# Changing one thing in a getter purge

**Lecturer:** Here is today's question. A packed bed of metal getter has taken up hydrogen uniformly and is regenerated with hydrogen-free helium. After 40000 s of purging we read the hydrogen mole fraction at the outlet. How does that reading respond, in sign and size, if one thing is changed: the initial loading, the helium flow, the bed length, the temperature, or the pressure?

**Student:** I need numbers, and I need to know what is being assumed.

**Lecturer:** It is a model bed. Its length is $L$ = 0.2 m, and the helium has superficial velocity $v$ = 0.1 m/s, meaning volume flow divided by the whole cross-section. The temperature is 700 K and the pressure 100 kPa. I assume a void fraction $\varepsilon$ = 0.4, an initial solid loading $q_0$ = 10 mol/m³, and an initial hydrogen mole fraction $x_0$ = 10⁻⁴ in the gas between the grains. Loadings $q$ count H₂ equivalents per volume of bed, so two dissolved H atoms count as one.

The premises are these:

- Gas and solid are in local equilibrium, with Sieverts' law $q = B\sqrt{c}$, where $c$ is the H₂ concentration in the gas.
- The flow is plug flow without axial dispersion.
- Temperature, pressure and $v$ are uniform and constant during a purge.

## The reading before any change

**Student:** My instinct is an exponential decay. The less hydrogen there is, the less comes out.

**Lecturer:** Let the hydrogen balance decide. A thin slice of bed holds $\varepsilon c + q$ per volume, and the gas carries the flux $vc$:

$$\frac{\partial}{\partial t}(\varepsilon c + q) + v\frac{\partial c}{\partial z} = 0 .$$

Insert $q = B\sqrt c$:

$$\left(\varepsilon + \frac{B}{2\sqrt c}\right)\frac{\partial c}{\partial t} + v\frac{\partial c}{\partial z} = 0 .$$

So a fixed concentration level $c$ travels down the bed at the speed

$$u(c) = \frac{v}{\varepsilon + B/(2\sqrt c)} .$$

**Student:** Low levels travel slowly, then, because the term $B/(2\sqrt c)$ grows as $c$ falls.

**Lecturer:** Yes. When clean helium enters at $t=0$, all levels between 0 and $c_0$ start together at the inlet. Level $c$ reaches the outlet at

$$t = \frac{L}{v}\left(\varepsilon + \frac{B}{2\sqrt c}\right). \qquad (1)$$

The highest level, $c_0$, arrives first, at a time I call $t_0$. Until then the outlet stays at $c_0$. Afterwards we solve (1) for $c$:

$$c = \left[\frac{BL}{2(vt-\varepsilon L)}\right]^2, \qquad t \ge t_0 . \qquad (2)$$

**Student:** Why a spread of levels at all? A sharp clean front could sweep through the bed and conserve hydrogen just as well.

**Lecturer:** It could conserve hydrogen. Its speed would be $vc_0/(\varepsilon c_0+q_0) = v/(\varepsilon + B/\sqrt{c_0})$. But level $c_0$, just ahead of the front, moves at $v/(\varepsilon + B/(2\sqrt{c_0}))$, which is faster. Levels near zero, just behind it, have speeds approaching zero. Any slight smearing of the front therefore grows, and the front opens into the spread we used.

**Student:** And the numbers?

**Lecturer:** The ideal gas law gives $c_0 = x_0P/(RT)$ = 0.00172 mol/m³. Since $B = q_0/\sqrt{c_0}$, the plateau ends at

$$t_0 = \frac{L}{v}\left(\varepsilon + \frac{q_0}{2c_0}\right),$$

which is 5820 s. The sharp front would have emerged at 1.16 × 10⁴ s. At 40000 s, equation (2) gives a mole fraction of 2.12 × 10⁻⁶. That is our base reading.

**Student:** On a logarithmic plot, a short stretch of that tail would still look straight. Why not extend the line?

**Lecturer:** Differentiate (2):

$$-\frac{1}{c}\frac{dc}{dt} = \frac{2}{t-\varepsilon L/v} .$$

An exponential needs a constant here, and ours shrinks as time passes. Suppose you want the reading down by a further factor of 100. The straight line through the slope at 40000 s promises it after another 9.21 × 10⁴ s. Equation (2) requires another 3.60 × 10⁵ s. At the promised moment the reading has fallen by a factor of 10.9.

## Change 1: twice the initial loading

**Lecturer:** Predict first. The bed starts with $2q_0$ instead of $q_0$, and everything else stays.

**Student:** Twice the hydrogen, so a higher reading. Perhaps twice as high?

**Lecturer:** Look at the travel time (1). Which quantity in it records the initial loading?

**Student:** None. There is $B$, there is $L$, and there is the level itself. So the reading doesn't change? I object: the extra hydrogen has to go somewhere.

**Lecturer:** It leaves early. Doubling $q_0$ at fixed $B$ makes the plateau concentration $4c_0$. By (1), that plateau ends at

$$\frac{L}{v}\left(\varepsilon + \frac{q_0}{4c_0}\right),$$

or 2910 s. From $t_0$ onward, both beds follow (2) with the same $B$, so their outlets agree.

**Student:** Then all the extra hydrogen must have left before $t_0$. Can you show that?

**Lecturer:** Integrate the outlet flux from $t$ onward to find what the bed still holds per cross-section:

$$M(t) = \int_t^\infty vc\,dt' = \frac{B^2L^2}{4(vt-\varepsilon L)} . \qquad (3)$$

This holds for either bed once its plateau has ended, and it contains no initial loading. At $t_0$ the two beds hold the same amount, so the difference has already gone. In the base case, 7.27 percent of the initial hydrogen remains at 40000 s. The response of our reading to the doubled loading is a factor of 1.

## Change 2: twice the helium flow

**Student:** The same hydrogen in twice the gas gives half the reading.

**Lecturer:** That would follow if the bed released hydrogen at a fixed rate. Does it?

**Student:** No, the gas takes what equilibrium allows. With twice the flow, every level moves twice as fast. So the outlet at time $t$ shows what the base case would show at $2t$. With an inverse-square tail, that's about a quarter.

**Lecturer:** Good reasoning. Now calculate the ratio from (2):

$$\frac{c(2v)}{c(v)} = \left(\frac{vt-\varepsilon L}{2vt-\varepsilon L}\right)^2 .$$

This is 0.249995. It lies below one quarter because the gas-filled voids contribute the fixed offset $\varepsilon L$.

**Student:** So the solid loading at the outlet is halved, and because $c = (q/B)^2$, the reading falls to a quarter.

**Lecturer:** Up to that offset, yes. Notice also that (2) contains flow and time through the product $vt$. To reach a chosen reading, doubling the flow halves the time and uses the same volume of helium.

## Change 3: twice the bed length

**Student:** The longer bed has the same loading per volume, so twice the hydrogen. After change 1, I don't trust the total amount any more.

**Lecturer:** Then use travel times.

**Student:** Each level has twice as far to go. At time $t$ the long bed shows what the short one showed at $t/2$. The reading goes up, by about four.

**Lecturer:** Provided its plateau is over. That plateau lasts $2t_0$, or 1.16 × 10⁴ s, which is before our reading. The calculation gives

$$\frac{c(2L)}{c(L)} = 4\left(\frac{vt-\varepsilon L}{vt-2\varepsilon L}\right)^2,$$

which is 4.00016.

**Student:** Why does extra hydrogen matter here, when it didn't in change 1?

**Lecturer:** In change 1 it was added at high concentration, and high levels travel fast. Here it comes with additional metal, and every level must cross that metal before leaving.

## Change 4: a hotter bed

**Lecturer:** Now raise the temperature to 800 K before the purge starts. Keep the solid loading $q_0$, the pressure, the bed dimensions and the molar helium flow. I assume that dissolution releases a constant heat $E$ = 50 kJ per mole of H atoms.

**Student:** Heat drives hydrogen out of the metal, so the outlet gets dirtier.

**Lecturer:** At what time?

**Student:** At the start, certainly. The same loading stands under a higher hydrogen pressure. But then the bed empties faster, so later it could be cleaner. I can't tell which effect wins at our reading.

**Lecturer:** Travel times settle it again. Hotter metal holds less hydrogen at a given gas concentration, so each level passes through sooner. Once both plateaus are over, the hot bed is ahead on the falling curve, and its reading is lower.

**Student:** But heating also expands the helium. Both $v$ and the conversion from concentration to mole fraction change.

**Lecturer:** So let us rewrite (2) in quantities that we control. Write Sieverts' law with the hydrogen partial pressure, $q = K\sqrt{xP}$. Let $G = vP/(RT)$ be the molar helium flow per cross-section. Since $c = xP/(RT)$, we have $B^2 = K^2RT$. Substitution gives

$$x = \frac{K^2PL^2}{4\left(Gt-\varepsilon LP/(RT)\right)^2} . \qquad (4)$$

**Student:** The gas expansion has cancelled, except in the void term.

**Lecturer:** Right. The van 't Hoff relation with constant $E$ gives $K \propto e^{E/(RT)}$, so

$$\frac{K_2^2}{K_1^2} = \exp\left[\frac{2E}{R}\left(\frac{1}{T_2}-\frac{1}{T_1}\right)\right].$$

This is 0.117. With the void term included, the reading changes by a factor of 0.117, to 2.47 × 10⁻⁷.

**Student:** And the dirty start?

**Lecturer:** At fixed $q_0$, the plateau value is $x = q_0^2/(K^2P)$. It rises from 10⁻⁴ to 8.57 × 10⁻⁴, and the hot plateau ends at 680 s. The hot tail then falls through the cold plateau when

$$t_\times = \frac{L}{G}\left(\frac{\varepsilon P}{RT_2} + \frac{q_0}{2\sqrt{x_{0,1}\,x_{0,2}}}\right),$$

where $x_{0,1}$ and $x_{0,2}$ are the cold and hot plateau values. That happens at 1990 s, while the cold bed is still on its plateau.

**Student:** So my first answer was right before 1990 s and wrong after it.

**Lecturer:** For this model bed, yes. The sign of the response depends on when you look.

Compare the outlet of the base bed with that of the doubly loaded bed from change 1 and that of the hot bed at 800 K, all plotted against purge time for the same pressure, bed length and molar helium flow. The doubly loaded bed starts higher but joins the base curve where the base plateau ends, and from then on the two coincide. The hot bed also starts higher, but it falls through the base plateau and is still below the base curve at our reading, at 40000 s.

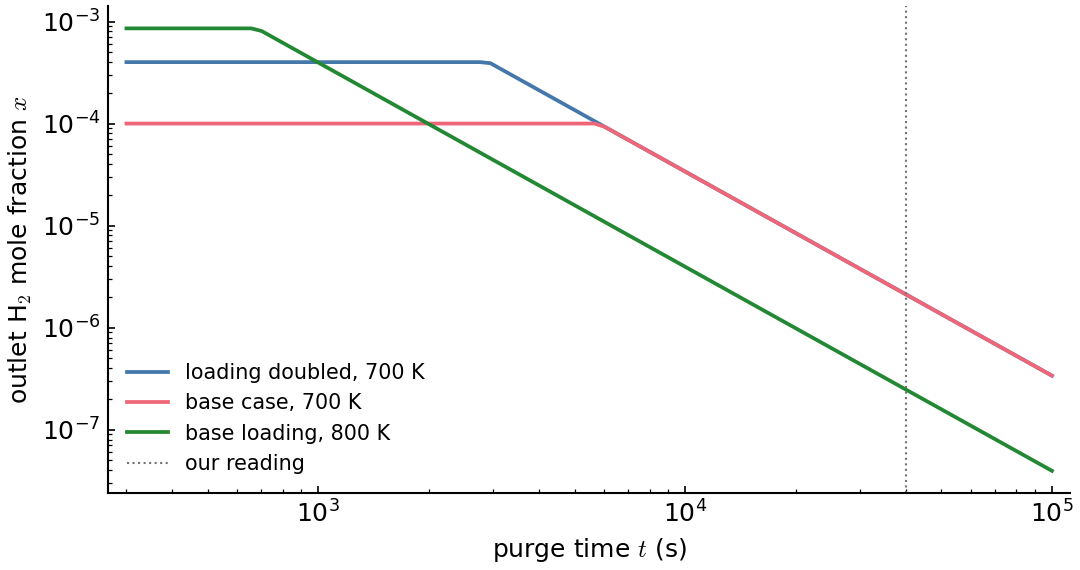

## Change 5: half the pressure

**Lecturer:** Last one. Return to 700 K and halve the total pressure, with the same molar helium flow and the same loading.

**Student:** The gas expands, so $v$ doubles. From change 2, the concentration $c$ drops to about a quarter. But the total gas concentration is halved, so the mole fraction drops to about half.

**Lecturer:** Equation (4) agrees. The factor $P$ in the numerator gives one half, and the smaller void term enlarges the denominator. The ratio is 0.499990.

**Student:** Is there a dirty start here too?

**Lecturer:** Yes. The loading fixes the hydrogen partial pressure, so at half the total pressure the plateau mole fraction is $2x_0$. The plateau lasts $t_0/2$, or 2910 s, so at 40000 s we are on the tail.

## The answers together

| Single change | Held fixed | Outlet mole fraction at 40000 s, relative to base |
|---|---|---|
| Loading doubled | $B, v, L, T, P$ | 1 |
| Flow doubled | $B, L, T, P, q_0$ | 0.250 |
| Length doubled | $B, v, T, P, q_0$ | 4.00 |
| Temperature raised to 800 K | $G, L, P, q_0$ | 0.117 |
| Pressure halved | $G, L, T, q_0$ | 0.500 |

**Student:** One more question. Suppose I'm asked how long it takes to reach a specified purity.

**Lecturer:** Then solve (4) for time:

$$t = \frac{L}{G}\left(\frac{\varepsilon P}{RT} + \frac{K}{2}\sqrt{\frac{P}{x}}\right).$$

Take a target of 2.12 × 10⁻⁸, which is the base reading divided by 100. At 700 K the purge takes 4.00 × 10⁵ s. At 800 K it takes 1.37 × 10⁵ s.

**Student:** The reading responds to $K^2$, but the time responds to $K$. So a hundredfold cleaner target costs about ten times the purge time, and a smaller $K$ shortens the wait in proportion, apart from the void term.

**Lecturer:** And the initial loading does not appear in that time at all, as long as the target lies below the plateau.